# When is the simple field-emission formula good enough?

Electrons tunnel from a flat free-electron metal at zero temperature. The semiclassical current contains $e^{-G}/t^2$, with $G=G_0v$ and $G_0\propto1/F$ at fixed work function $\phi$. The functions $v$ and $t$ account for the image force, which rounds the barrier; $v_s$ and $t_s$ are their simple substitutes. Shortfalls are relative to the same formula with exact $v$ and $t$.

**1. Over what range is the whole current less than 5 % low?**

In panel (b), the green curve drops below the 5 % line near 0.33 eV/Å and stays below it up to 0.8 eV/Å, where the plot ends. For a 2 % tolerance, follow the green curve to the next dotted line. The black dot there marks the exponential alone, so the range for the whole current starts further right.

**2. Is the current worst where $v_s-v$ is largest?**

No. Find the top of the blue curve in (a), then the same field in (b): the shortfall is still falling steadily there. The error in the exponent is $G_0(v_s-v)\propto(v_s-v)/F$. What counts is therefore the slope of a line from the origin to the blue curve, and that slope increases towards weak field.

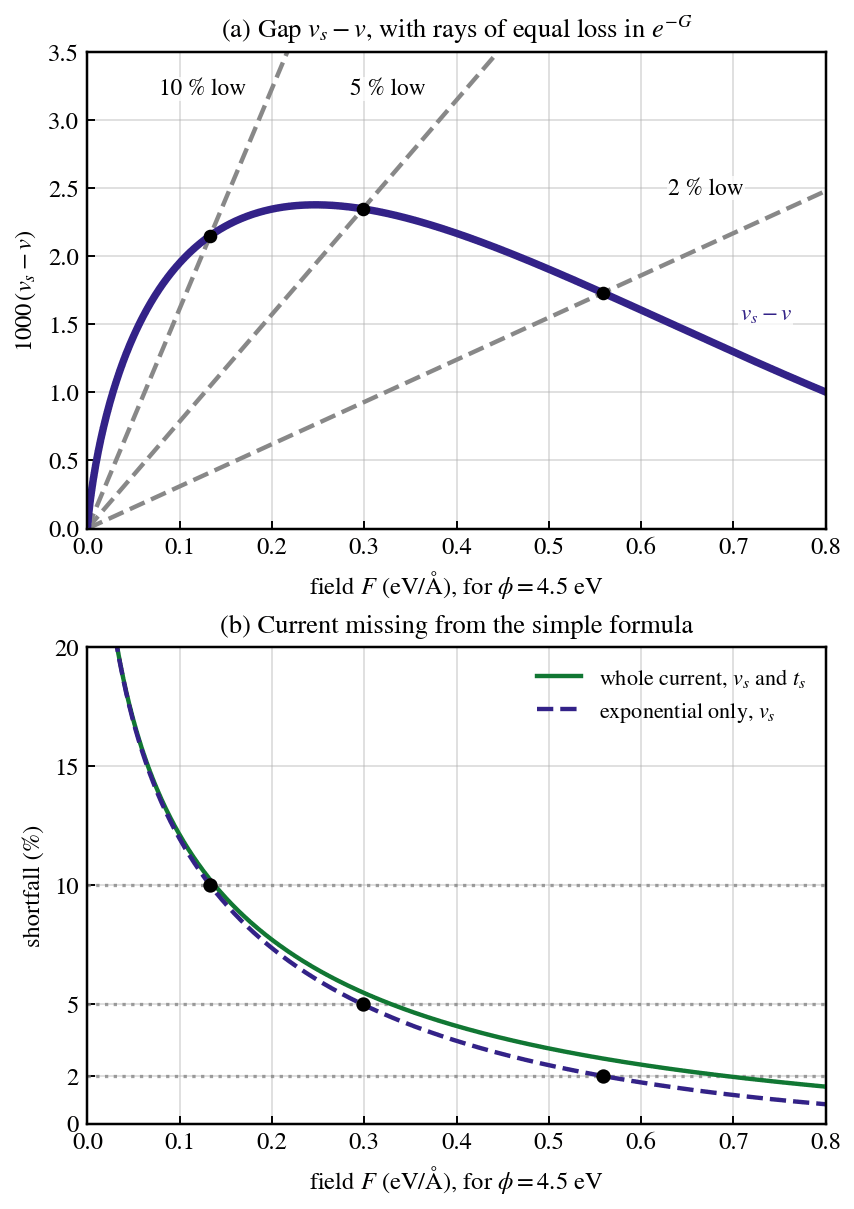

**3. How strongly is the error in $v$ amplified at 0.2 eV/Å?**

The 10 % ray has height 3.2 there, meaning $v_s-v=0.0032$. Since this gap would multiply the exponential by 0.90,

$$G_0\approx\frac{-\ln0.90}{0.0032}\approx33.$$

Multiply the actual gap, read from the blue curve, by 33 to get the exponent error $\delta$. Then $1-e^{-\delta}$ should reproduce the dashed curve in (b).

**4. Is it worth using exact $v$ and $t$ at 0.5 eV/Å?**

Not on their own. They recover the roughly 3 % shown by the green curve, but the formula also linearizes $G$ in energy, which makes the current too high. Integrating with the full $G$, for a Fermi energy of 8 eV, gives 0.945 times the exact-function result. Against that integral, the exact functions are about 6 % high and the simple ones only about 2 %, because their two errors partly cancel.